# How likely is a dirty location to pass the twenty-count test?

Dear colleague,

Your ISO 6 tool-assembly area has a location whose true particle concentration is 1.5 times the class limit, and one air sample will decide whether it passes. I want to predict how the chance of a wrong pass responds when one condition is changed. Take the limit for particles of 5 µm and larger, $C_L=$ 293 per cubic metre. The sample volume follows from the rule that a location exactly at the limit should give 20 counts on average:

$$V=\frac{20}{C_L}.$$

This is 0.0683 m³. The location passes if the measured concentration $N/V$ does not exceed $C_L$, which means $N\le 20$.

**The question.** Starting each time from this case, which way does the chance of passing move, and by how much, if

- **A.** the true level falls from 1.5 to 1.2 times the limit;
- **B.** the level stays put, but the counter registers each particle with an assumed probability $\eta=$ 0.8;
- **C.** the sample volume is doubled, with the measured concentration still compared with $C_L$;
- **D.** the sample volume is halved, with the same comparison;
- **E.** an in-house limit of $C_L/2$ replaces $C_L$, the volume is reset by the twenty-count rule, and the true level is again 1.5 times the limit in force;
- **F.** a location that fails may be sampled once more, and passes if the second sample passes;
- **G.** two samples are required, and each must pass?

## The starting point

I assume a steady, uniform mean concentration $rC_L$ and particles that arrive independently, so that counts in separate samples are independent and Poisson distributed. Except in B, the counter registers every particle and adds no false counts.

Write $n=C_LV$ for the mean count at the limit, an integer in every case here. The mean count at the true level is $\mu=nr$, and the chance of passing is

$$P_n(r)=\sum_{k=0}^{n}\frac{e^{-nr}(nr)^k}{k!}.$$

For $n=20$ and $r=$ 1.5, the mean is 30 counts and the chance of passing is 3.53 percent. Since the location is above the limit, this is the risk of false acceptance.

That risk is a different quantity from the counting error. A Poisson count has variance equal to its mean, so at the limit its relative standard deviation is $1/\sqrt{20}$, or 22.4 percent. This describes the spread of counts at $r=1$. The risk of false acceptance is the part of the distribution at or below 20 when the mean is $20r$.

## Prediction by reasoning

### A cleaner location, or a counter that misses particles

Lowering $r$ moves the count distribution down towards the acceptance bound, so the chance of passing must rise. To get the size, differentiate the sum with respect to $\mu$. Neighbouring terms cancel and the last one remains:

$$\frac{dP_n}{d\mu}=-p_n,\qquad p_n=\frac{e^{-\mu}\mu^n}{n!}.$$

Now compare $P_n$ with $p_n$. Going down from $k=n$, each term is the previous one multiplied by $k/\mu$, and this factor is at most $n/\mu=1/r$. For $r>1$ a geometric series therefore bounds the sum:

$$P_n<\frac{p_n}{1-1/r}.$$

The logarithmic response to the level follows:

$$-\frac{d\ln P_n}{d\ln r}=\frac{nr\,p_n}{P_n}>n(r-1).$$

At your location the right-hand side is 10. A small relative fall in the level thus produces a relative rise in the risk more than 10 times as large. For a finite fall from $r$ to $r'$, with $1\le r'<r$, integration gives

$$\frac{P_n(r')}{P_n(r)}>\exp\left\{n\left[r-r'-\ln\frac{r}{r'}\right]\right\}.$$

For change A, the chance of passing must grow by a factor of more than 4.65.

Change B needs no new estimate. If each particle is registered independently with probability $\eta$, the registered count is again Poisson distributed, with mean $\eta nr$. The counter cannot distinguish level $r$ from level $\eta r$ seen by a perfect counter. Here $\eta r=$ 1.2, so B must give the same chance of passing as A. The air, however, is as dirty as before.

### More air, or less

Doubling $V$ doubles both the acceptance bound and the mean count. The gap between them, $n(r-1)$, grows in proportion to $n$, while the standard deviation $\sqrt{nr}$ grows as $\sqrt n$. Measured in standard deviations, the gap widens, which suggests that the risk falls.

An integral makes this firm. Since $P_n$ vanishes as $\mu\to\infty$, integrating $dP_n/d\mu=-p_n$ and substituting $t=ns$ gives

$$P_n(r)=\int_{nr}^{\infty}\frac{e^{-t}t^n}{n!}\,dt=c_n\int_r^\infty g(s)^n\,ds,$$

with

$$g(s)=s\,e^{1-s},\qquad c_n=\frac{n^{n+1}e^{-n}}{n!}.$$

For $s>1$ the function $g$ decreases. Over the whole range of integration, then, $g(s)^{2n}\le g(r)^n g(s)^n$, and

$$\frac{P_{2n}(r)}{P_n(r)}<\frac{c_{2n}}{c_n}\,g(r)^n.$$

With $n=20$, doubling the volume must multiply the risk by less than 0.214. With $n=10$, the same inequality compares the halved volume with your present one. Read in reverse, it says that halving the volume must multiply the risk by more than 1.81.

### A stricter limit at the same relative level

In E the limit is halved and the rule doubles the volume, to 0.137 m³. Their product remains 20. With $r$ also unchanged, nothing in $P_{20}(r)$ has moved, so the predicted factor is 1. The price of the stricter limit is sampled air.

### A second sample

Write $P=P_{20}(r)$. With a retest, a location passes either at once or after one failure:

$$P+(1-P)P=2P-P^2.$$

The risk rises by the factor $2-P$, which is 1.96. If both samples must pass, the chance is $P^2$, so the risk falls by the factor $P$, which is 0.0353.

## Prediction by calculation

I now evaluate the Poisson sums themselves. The last column is the ratio to the starting risk.

| Change | Reasoned factor | Chance of passing, percent | Calculated factor |
|---|---|---|---|
| None | 1 | 3.53 | 1 |
| A. Lower true level | above 4.65 | 24.3 | 6.88 |
| B. Counter misses particles | same as A | 24.3 | 6.88 |
| C. Double volume | below 0.214 | 0.398 | 0.113 |
| D. Half volume | above 1.81 | 11.8 | 3.36 |
| E. Half limit, volume reset | 1 | 3.53 | 1 |
| F. Retest after failure | 1.96 | 6.93 | 1.96 |
| G. Both samples must pass | 0.0353 | 0.125 | 0.0353 |

The signs agree with the reasoning, and the calculated factors for A, C and D lie on the predicted sides of their bounds.

## Choosing what to do with a second sample

C, F and G can be viewed as three rules for using two standard samples. Doubling the volume is equivalent to adding two independent counts and accepting a total of at most 40. If both counts are at most 20, their total is at most 40. If the total is at most 40, at least one count is at most 20, because two counts of 21 or more would total at least 42. Hence, at every positive level $r$,

$$P_{20}(r)^2<P_{40}(r)<2P_{20}(r)-P_{20}(r)^2.$$

The inequalities are strict because a pair such as 10 and 25 passes the pooled test but not both separate tests, while a pair such as 20 and 30 passes one separate test but not the pooled test.

The true level $r$ is varied in the figure, which shows the chance of passing for one standard sample and for the three rules that use two, with the volume of each sample fixed at 0.0683 m³ and every particle registered. Among the three rules, the retest curve lies highest and the curve for two required passes lowest, with the pooled curve between them. Around the limit, the pooled curve falls more steeply than the curve for one sample.

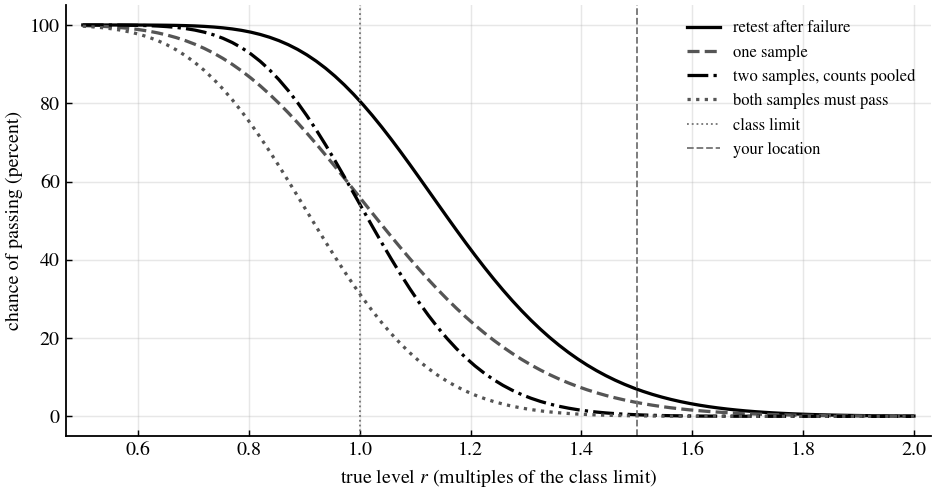

Requiring two passes therefore gives the lowest risk of false acceptance among these three rules. It also rejects more locations that comply. For a location exactly at the limit, $r=1$, the chances of passing are:

- both samples must pass: 31.3 percent;
- counts pooled: 54.2 percent;
- retest after failure: 80.6 percent.

For your location at 1.5 times the limit, pooling reduces the risk from 3.53 to 0.398 percent, whereas a retest after failure raises it to 6.93 percent. If you take a second sample, fix the rule for combining it with the first before you see either count: the same two volumes of air can lower the risk or raise it.